**Impurity diffusion relative to self-diffusion: the five-frequency model**

**Model and result**

Zinc in copper is modelled as a dilute substitutional solute B in an fcc host A; copper is listed as fcc by Blaschke. The cubic lattice parameter is a, and atoms move by exchange with vacant nearest-neighbour sites. A frequency w is the rate at which a vacancy exchanges with one particular neighbouring atom:

- w₀: host jump in the absence of the solute;
- w₁: host jump that takes the vacancy from one neighbour site of the solute to another;
- w₂: exchange of the vacancy with the solute;
- w₃: host jump that takes the vacancy from a neighbour site of the solute to a site that is not one (dissociation);
- w₄: the reverse of a w₃ jump (association).

All other vacancy jumps have frequency w₀. The vacancy has binding free energy G_B on a neighbour site of the solute and none farther away; G_B > 0 means attraction. C_V is the small vacancy site fraction far from the solute, k is Boltzmann's constant and T the temperature. D₂ is the solute diffusion coefficient, D₀ the tracer self-diffusion coefficient of the pure host at the same T and C_V, and f₂ and f₀ are their correlation factors. The result is

D₂/D₀ = (f₂/f₀)(w₂/w₀)(w₄/w₃), with w₄/w₃ = exp(G_B/kT).

**Geometry**

Put the solute at the origin and measure vacancy positions in units of a/2. The 12 neighbour sites, called the shell, are (±1, ±1, 0) and its permutations. Four have x = 1, four have x = 0 and four have x = −1.

From the shell site (1, 1, 0) the vacancy has 12 possible jumps. One exchanges it with the solute. Four lead to the shell sites (1, 0, ±1) and (0, 1, ±1), so two of them keep x = 1 and two lead to x = 0. The remaining seven leave the shell.

**Derivation A: the solute trajectory**

*Step 1, the jump rate.* By Boltzmann statistics a given shell site is vacant with probability

p = C_V exp(G_B/kT).

The solute therefore jumps at the mean rate Γ = 12 p w₂. Each jump has squared length r² = a²/2.

*Step 2, the direction of the next jump.* Let q(r) be the mean x-displacement, in units of a/2, of the next solute jump when the vacancy is at r. The solute jumps into the vacancy, so an immediate exchange from a shell site contributes x. If the vacancy never returns, another one arrives without preferred direction and the contribution is zero.

For a vacancy outside the shell, let h(s) be the mean x-coordinate of the shell site at which it first re-enters, counted as zero if it never does. Sum h over the seven sites reached by w₃ jumps from a shell site. Reflection in x reverses the sign of this sum, and the cubic operations that preserve x interchange the four sites with x = 1. The sum is thus proportional to x, and F is defined by

Σ₇ h = 7(1 − F)x.

Outside the shell only w₀ and w₄ occur, so F depends only on w₄/w₀.

The same symmetry gives q = Qx on the shell. Conditioning on the first vacancy jump from a site with x = 1 gives

(w₂ + 4w₁ + 7w₃)Q = w₂ + 2w₁Q + 7(1 − F)w₃Q.

Hence

Q = w₂/(w₂ + K), K = 2w₁ + 7F w₃.

*Step 3, the correlation factor.* After a solute jump by the vector r, the vacancy lies at −r relative to the solute. Applying the previous step to all three components, the mean of the next jump vector is −Q r. Repeated conditioning gives ⟨rᵢ·rᵢ₊ⱼ⟩ = (−Q)ʲ r². For a large number n of jumps,

⟨R²⟩ = n r² [1 + 2 Σⱼ₌₁^∞ (−Q)ʲ] = n r² f₂,

f₂ = (1 − Q)/(1 + Q) = K/(K + 2w₂).

The series converges because K > 0 makes Q smaller than 1.

*Step 4, the diffusion coefficient.* With n/t → Γ at long times t, Einstein's formula D = ⟨R²⟩/(6t) gives

D₂ = (1/6)(12 p w₂)(a²/2) f₂ = a² f₂ w₂ C_V exp(G_B/kT).

*Step 5, the ratio.* In equilibrium, detailed balance equates the two directions of each dissociation path:

p w₃ = C_V w₄, so w₄/w₃ = p/C_V = exp(G_B/kT).

For a host tracer all five frequencies equal w₀ and G_B = 0, so D₀ = a² f₀ w₀ C_V. Division cancels a² and C_V:

D₂/D₀ = (f₂/f₀)(w₂/w₀)(w₄/w₃).

**Derivation B: drift under a weak force**

This route follows no trajectory. It finds the stationary vacancy distribution around a solute that is pulled, and obtains the diffusion coefficient from the drift velocity.

*Step 1, the state without force.* Let every shell site be vacant with probability p and every outer site with probability C_V. Exchanges w₂ and jumps w₁ connect shell sites of equal occupation, and jumps w₀ connect outer sites of equal occupation. These gains and losses cancel. The remaining equations are satisfied if

p w₃ = C_V w₄, or p = C_V w₄/w₃.

The population thus follows from the rates, without a binding energy.

*Step 2, the force.* A force φ along x acts on the solute alone. A solute jump with displacement xa/2 gains work φxa/2. With the saddle point midway, half of this work lowers the barrier. To first order the exchange rate becomes

w₂(1 + εx), ε = φa/(4kT).

*Step 3, the distorted vacancy distribution.* Write the occupations as p(1 + η) on the shell and C_V(1 + η) outside, with η of first order in φ. Reversing the force is equivalent to reflecting x, so η is odd in x; by the cubic operations that preserve x, η = η₁x on the shell.

At an outer site s, use p w₃ = C_V w₄ to rewrite the gain from the shell. After division by C_V, the stationary equation is

w₀ Σ_outer [η(s′) − η(s)] + w₄ Σ_shell [η(r) − η(s)] = 0,

where the sums run over the neighbours of s of each kind. With η → 0 far away, η outside is proportional to η₁. Define F_B by writing the sum of η over the seven outer neighbours of a shell site as 7(1 − F_B)η₁x.

At a shell site with x = 1, exchange brings in vacancies from the opposite site at rate w₂(1 − ε) and removes them at rate w₂(1 + ε). Its first-order contribution, divided by p, is −2w₂(ε + η₁). The w₁ jumps contribute −2w₁η₁, and the paths to outer sites contribute −7F_B w₃η₁. Stationarity requires

−2w₂(ε + η₁) − K_B η₁ = 0, K_B = 2w₁ + 7F_B w₃.

Hence

η₁ = −2w₂ε/(K_B + 2w₂), ε + η₁ = ε K_B/(K_B + 2w₂).

The negative sign of η₁ for ε > 0 means that vacancies are depleted ahead of the solute, which reduces its drift.

*Step 4, drift and diffusion.* Eight shell sites have x² = 1, so the drift velocity is

v = (a/2) p w₂ Σ_shell x(1 + εx)(1 + η₁x)
= 4a p w₂(ε + η₁)
= a² p w₂ (φ/kT) K_B/(K_B + 2w₂),

to first order in φ. The Nernst–Einstein relation for a dilute solute, D₂ = kT v/φ, gives

D₂ = a² w₂ C_V (w₄/w₃) K_B/(K_B + 2w₂).

*Step 5, the ratio.* The last factor is the correlation factor f₂, here obtained from the vacancy distribution. Setting all frequencies equal to w₀ turns this factor into f₀ and gives D₀ = a² f₀ w₀ C_V. Division gives

D₂/D₀ = (f₂/f₀)(w₂/w₀)(w₄/w₃).

**Agreement of the two correlation factors**

In derivation A, conditioning h on the first jump from an outer site gives

w₀ Σ_outer [h(s′) − h(s)] + w₄ Σ_shell [x(r) − h(s)] = 0.

This is the outer equation of derivation B with η = η₁h. Both functions vanish far away, so F_B = F and K_B = K. The two routes therefore give the same f₂.

**The lattice coefficient for w₄ = w₀**

When w₄ = w₀, F takes a value F₀ that also determines f₀. Extend h by h = x on the shell and h = 0 at the origin. For each site, form the sum of h(neighbour) − h(site) over its 12 neighbours. It vanishes at outer sites by the outer equation and at the origin because h is odd. At a shell site, the four shell neighbours contribute −2x, the seven outer neighbours −7F₀x and the origin −x. The total is −(3 + 7F₀)x.

Solving this difference equation by Fourier transformation and requiring h = 1 at x = 1 gives (3 + 7F₀)g = 1. With cᵢ = cos kᵢ,

g = ½ ⟨sin²k₁ (c₂ + c₃)²/(3 − c₁c₂ − c₂c₃ − c₃c₁)⟩,

where the brackets denote the average over −π < kᵢ < π. For the k₁ average put A = 3 − c₂c₃ and B = c₂ + c₃, and use

⟨sin²k₁/(A − B cos k₁)⟩ = [A − √(A² − B²)]/B².

The factor B² cancels. Since ⟨A⟩ = 3,

g = ½(3 − M), M = ⟨√{[4 − (1 + c₂)(1 + c₃)][4 − (1 − c₂)(1 − c₃)]}⟩.

Numerical integration gives M = 2.7546, g = 0.1227 and 7F₀ = 1/g − 3 = 5.151. With all frequencies equal,

f₀ = (2 + 7F₀)/(4 + 7F₀) = 0.7815.

**A numerical model at 1100 K**

The following energies are assumed parameters of the model, not data for zinc in copper. The binding free energy is G_B = 0.10 eV. Relative to the w₀ jump, the barrier of the w₁ jump is higher by 0.03 eV and that of the w₂ jump lower by 0.05 eV, with equal prefactors. It is also assumed that w₄ = w₀, so F = F₀.

| Quantity | Model value |
|---|---|
| w₁/w₀ | 0.729 |
| w₂/w₀ | 1.69 |
| w₃/w₀ | 0.348 |
| w₄/w₃ | 2.87 |
| K/w₀ | 3.25 |
| f₂ | 0.490 |
| D₂/D₀ | 3.05 |

In this model the solute diffuses faster than a host tracer. Replacing f₂ by f₀ would give the larger ratio 4.87, because the solute jumps are more strongly correlated than the tracer jumps.

A faster exchange cannot raise D₂ without bound. At fixed K,

w₂f₂ = w₂K/(K + 2w₂) < K/2,

and the bound is approached as w₂ → ∞. With the other model frequencies unchanged, D₂/D₀ therefore stays below K w₄/(2f₀w₀w₃) = 5.97. In this limit the solute and vacancy exchange repeatedly, and K sets the rate at which the vacancy loses its directional bias.

The five-frequency result levels off towards the upper bound as w₂/w₀ grows, whereas the line with f₂ replaced by f₀ keeps rising. Both curves show D₂/D₀ against w₂/w₀ at 1100 K, with G_B = 0.10 eV, w₁/w₀ = 0.729 and w₄ = w₀ held fixed. They cross at w₂/w₀ = 0.455, where f₂ = f₀; for slower exchange the replacement gives too small a ratio, for faster exchange too large a one.

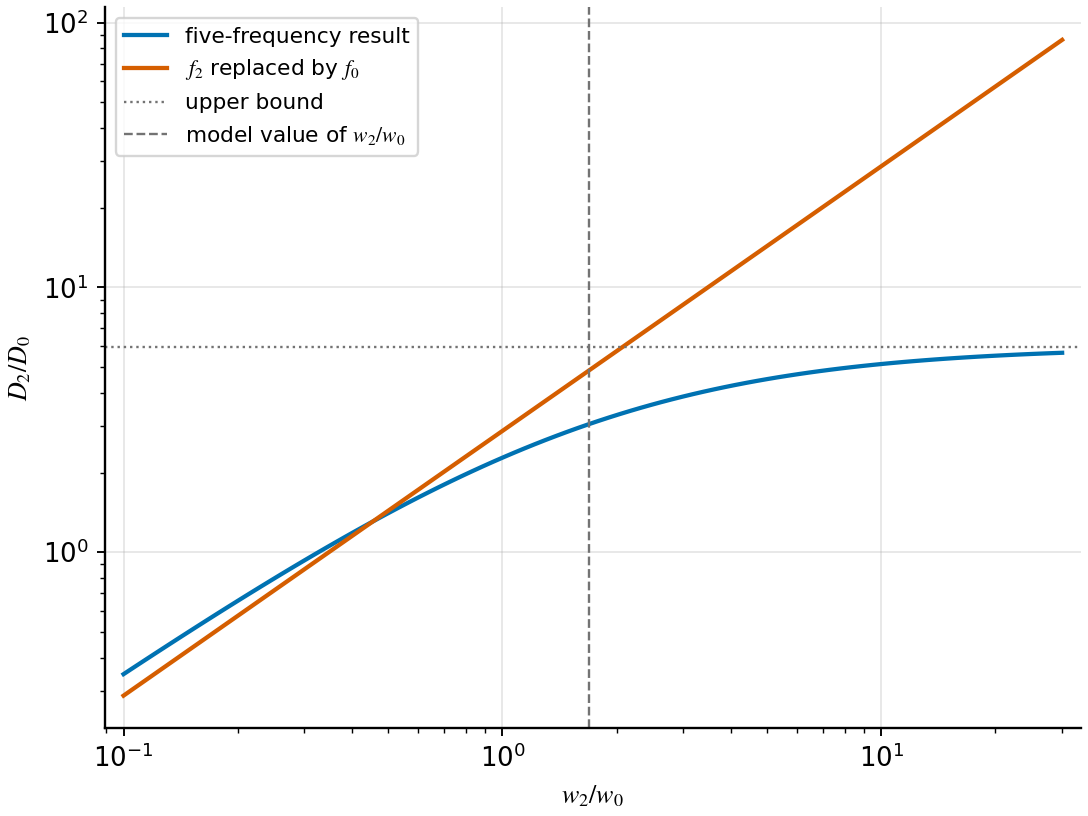

**What each route assumes**

Both routes assume nearest-neighbour vacancy jumps on an fcc lattice, isolated solutes, vacancies dilute enough to be treated one at a time, and the five-frequency assignment.

Derivation A further assumes:

- Boltzmann occupation of the shell sites, with binding free energy G_B;
- detailed balance between dissociation and association;
- a trajectory long enough for the jump rate and the correlation sum to reach their limits;
- Einstein's relation between mean-square displacement and diffusion coefficient.

Derivation B further assumes:

- a stationary vacancy distribution around the solute;
- a force that acts on the solute alone and is weak enough for a first-order treatment;
- a saddle point midway along the solute jump;
- the Nernst–Einstein relation for a dilute solute.

Derivation B obtains w₄/w₃ as a ratio of occupations directly from the rates. Identifying that ratio with exp(G_B/kT) requires the Boltzmann occupation used in derivation A.